Winding-number sum rule for the delay of ring filters

RESULT

An all-pass ring is a closed waveguide coupled to one bus waveguide. Let τ(ν) be the group delay it adds to light of frequency ν, and let F be its free spectral range in hertz. Under the premises below,

∫ τ dν over one free spectral range = 1 if the ring is overcoupled, 0 if it is undercoupled.

For N cascaded overcoupled rings with the same round-trip group delay, the integral is N. Coupling strengths, losses and resonance tunings change the shape of the delay curve but not its area, as long as each ring stays overcoupled.

PREMISES AND CONVENTIONS

P1. Fields vary as exp(−iωt) with ω = 2πν. A phase that grows with ω is then a positive delay.

P2. Each waveguide carries one mode, the system is linear and constant in time, and nothing is reflected.

P3. The coupler is lossless. Its through amplitude is r, with 0 < r < 1, and its cross amplitude is ik, with k > 0 and r² + k² = 1. Both are independent of frequency.

P4. One round trip multiplies the field in the ring by a·exp(iφ), with 0 < a ≤ 1 independent of frequency. The value a = 1 means no loss.

P5. The round-trip phase is φ = 2πνT + δ. The round-trip group delay T is constant over the range considered. The tuner changes the constant δ and leaves T unchanged.

By P5 the phase φ grows by 2π when ν grows by F = 1/T. This is the free spectral range. Resonance means that φ is a multiple of 2π.

A ring is called overcoupled if r < a, critically coupled if r = a, and undercoupled if r > a.

The transmission of the ring is H = |H| exp(iθ), and its group delay is defined as τ = dθ/dω. To see what this means, take a pulse with carrier ω₀ whose spectrum is so narrow that |H| is constant across it and θ = θ₀ + τΩ, where Ω = ω − ω₀. Each component exp(−iΩt) of the input envelope leaves as |H| exp(iθ₀) exp(−iΩ(t − τ)). The envelope therefore leaves later by τ.

STEP 1. TRANSMISSION OF ONE RING

Let the input field be 1. Call the bus output b, the field entering the ring from the coupler d, and the field returning to the coupler c. With z = exp(iφ), P3 and P4 give

b = r + ik c
d = ik + r c
c = a z d

Inserting the second line into the third gives c (1 − r a z) = ik a z, so

c = ik a z / (1 − r a z).

The first line then becomes

b = r − k² a z / (1 − r a z) = [r − (r² + k²) a z] / (1 − r a z).

Since r² + k² = 1 and the input is 1,

H = (r − a z) / (1 − r a z).   (1)

The denominator does not vanish on the circle |z| = 1, because |1 − r a z| ≥ 1 − r a > 0. The numerator obeys |r − a z| ≥ |r − a|, so H has no zero on the circle when r ≠ a. The phase θ can then be followed continuously with frequency.

STEP 2. DERIVATIVE OF THE PHASE

From ln H = ln|H| + iθ and dz/dφ = iz,

d ln|H|/dφ + i dθ/dφ = i z H′(z)/H(z).

The imaginary part of this equation is

dθ/dφ = Re[ z H′(z)/H(z) ].

Define u = r/a and v = r a. Differentiating the logarithm of (1) gives

z H′/H = −a z/(r − a z) + r a z/(1 − r a z) = z/(z − u) + v z/(1 − v z).   (2)

The first term comes from the zero of H at z = u, the second from its pole at z = 1/v. Here v < 1 in every case, because r < 1 and a ≤ 1. The size of u depends on the coupling regime.

STEP 3. OVERCOUPLED RING

For r < a we have u < 1. On the circle |z| = 1 both terms of (2) are geometric series:

z/(z − u) = 1/(1 − u/z) = 1 + Σ uⁿ exp(−inφ)
v z/(1 − v z) = Σ vⁿ exp(inφ)

All sums run over n = 1, 2, 3, … Taking real parts,

dθ/dφ = 1 + Σ (uⁿ + vⁿ) cos nφ.   (3)

The terms are bounded by uⁿ + vⁿ, whose sum converges. The series therefore converges uniformly and may be integrated term by term. Each cosine integrates to zero over a period, so

∫ (dθ/dφ) dφ over 2π = 2π.

The coupling and the loss enter through the cosines, which drop out.

STEP 4. UNDERCOUPLED RING

For r > a we have u > 1. Put w = 1/u = a/r < 1. The first term of (2) must now be expanded in the other direction:

z/(z − u) = −w z/(1 − w z) = −Σ wⁿ exp(inφ).

The constant 1 of the overcoupled series is absent, and

dθ/dφ = Σ (vⁿ − wⁿ) cos nφ.   (4)

This series also converges uniformly, and its integral over a period is 0.

STEP 5. CLOSED FORM AND SIGN OF THE DELAY

For 0 ≤ q < 1 define

P(q, φ) = 1 + 2 Σ qⁿ cos nφ = Re[(1 + q z)/(1 − q z)].

Multiplying numerator and denominator by 1 − q z*, where z* is the complex conjugate of z, gives

P(q, φ) = (1 − q²) / (1 − 2q cos φ + q²).   (5)

This function is positive, and its integral over a period is 2π. Equations (3) and (4) become

overcoupled:  dθ/dφ = ½ [P(v, φ) + P(u, φ)]   (6)
undercoupled: dθ/dφ = ½ [P(v, φ) − P(w, φ)]   (7)

In units of 2π, the pole contributes 0 to the area in both regimes. The zero contributes 1 when it lies inside the unit circle and 0 when it lies outside. The two sums are 1 and 0.

By (6), an overcoupled ring has positive delay at every frequency. An undercoupled ring has both signs. Since r² < 1, we have v = r a < a/r = w. On resonance P(q, 0) = (1 + q)/(1 − q), which increases with q, so (7) is negative there. Midway between resonances P(q, π) = (1 − q)/(1 + q), which decreases with q, so (7) is positive there. The zero area is the balance of these parts.

At critical coupling u = 1, and H vanishes on resonance, where θ is undefined. Away from that point,

Re[z/(z − 1)] = ½,

so dθ/dφ = ½ P(v, φ). The area with the resonance point left out is ½ in units of 2π. This value is not a winding number, because the curve H(φ) passes through the origin.

STEP 6. FROM PHASE TO FREQUENCY

P5 gives dφ/dω = T, hence

τ = T dθ/dφ.   (8)

Since dν = dφ/(2πT), the factor T cancels:

∫ τ dν over F = (1/2π) ∫ (dθ/dφ) dφ over 2π.   (9)

The right side is 1 for the overcoupled ring and 0 for the undercoupled ring. Seconds times hertz is a pure number. Integrating over ω instead of ν multiplies the result by 2π.

The start of the frequency interval does not matter, because dθ/dφ has period 2π in φ. For the same reason the tuning phase δ drops out.

STEP 7. WHY THE AREA IS AN INTEGER

Over one free spectral range z runs once counterclockwise around the unit circle, and H(z) traces a closed curve in the complex plane. The right side of (9) is the number of turns that this curve makes around the origin. By the argument principle this number equals the zeros minus the poles of H inside the circle, provided that none lies on it.

The pole at 1/v lies outside. The zero at u = r/a lies inside for r < a and outside for r > a. The count is again 1 or 0. A continuous change of r or a can change it when the zero crosses the circle, which happens at r = a.

STEP 8. CASCADED RINGS

Let N rings follow one another on the bus. Ring j has its own rⱼ, aⱼ and δⱼ, while T is common to all. Equal lengths provide this common T when the waveguides have equal group index. Without reflections the transmissions multiply, so the phases and the delays add:

τ_tot = τ₁ + τ₂ + … + τ_N.

The delay of the bus sections between the rings is not counted here. Since T is common, one interval F is a full period for every ring, and (9) applies to each term. Therefore

∫ τ_tot dν over F = M,   (10)

where M is the number of overcoupled rings, provided that no ring is critically coupled. If all are overcoupled, M = N.

STEP 9. WHAT THE RULE MEANS FOR A DELAY BAND

Take N overcoupled rings and a band of width B < F. The delay outside the band is positive by (6), so the area A inside the band is smaller than the total:

A = ∫ τ_tot dν over B < N.

The mean delay in the band is A/B. It obeys

A/B < N/B.   (11)

For a flat band this limits the product of delay and bandwidth to less than the number of rings.

The area A has a closed form. Differentiation shows that 2 arctan[ ((1 + q)/(1 − q)) tan(φ/2) ] has the derivative P(q, φ) for −π < φ < π. By (6), the phase gained since resonance is therefore

Θ(φ) = arctan[ ((1 + u)/(1 − u)) tan(φ/2) ] + arctan[ ((1 + v)/(1 − v)) tan(φ/2) ].   (12)

From φ = −π to φ = π each arctangent gains π. Their sum gains 2π, in agreement with Step 3.

Let ring j have its resonance at an offset dⱼ from the band centre. The band edges correspond to the phases

φⱼ± = 2π(±B/2 − dⱼ)/F,

and if these lie between −π and π,

A = (1/2π) Σⱼ [Θⱼ(φⱼ+) − Θⱼ(φⱼ−)].   (13)

ILLUSTRATION: FOUR SILICON NITRIDE RINGS WITH A FLAT DELAY BAND

The model has 4 cascaded rings and a delay band of width B = 2 GHz. The following parameters are assumed and describe the model, not a measured device: a free spectral range F = 20 GHz, a round-trip amplitude a = 0.99 for every ring, and these couplings and resonance offsets:

Inner pair: r = 0.635, offsets ±0.43 GHz
Outer pair: r = 0.719, offsets ±1.33 GHz

Both values of r are smaller than a, so all rings are overcoupled. The round-trip group delay is T = 1/F = 50 ps.

Equations (6) and (8), summed over the rings, give the total delay. The offsets come in pairs of opposite sign, so the delay curve is symmetric about the band centre:

At the centre: 0.6505 ns
At ±0.500 GHz: 0.6502 ns
At the band edges, ±1 GHz: 0.6422 ns

Equation (13) gives the in-band area A = 1.299. The mean delay is A/B = 0.6493 ns, and the root-mean-square deviation from this mean over the band is 0.29 % of it.

Numerical integration of the phase derivatives of H₁, H₂, H₃ and H₄ over one free spectral range gives a total of 4.0000, as (10) requires. The band holds 32.5 % of this area. The remaining area, 2.70, lies outside the band. Limit (11) for the mean delay is N/B = 2 ns.

Now set all four offsets to zero and keep the couplings. The delay rises to 1.06 ns at the centre and falls to 0.629 ns at the band edges. The in-band area becomes 1.77, while the area over the free spectral range remains 4. The offsets thus flatten the band by moving delay to other frequencies, at an unchanged total.

With the offsets the total delay is nearly flat from the band centre to the band edge at 1 GHz, whereas with all offsets zero it falls steadily from a peak; from the edge outwards, the curve with offsets is the higher one. Both curves are plotted for the same couplings, a = 0.99 and F = 20 GHz, and only on one side of the band centre, since they are symmetric about it.

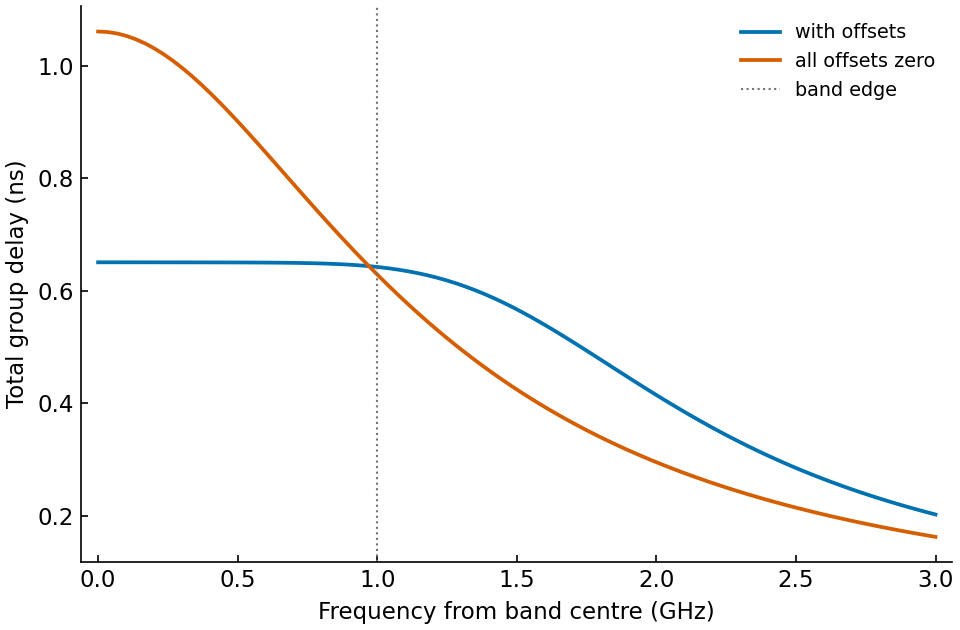

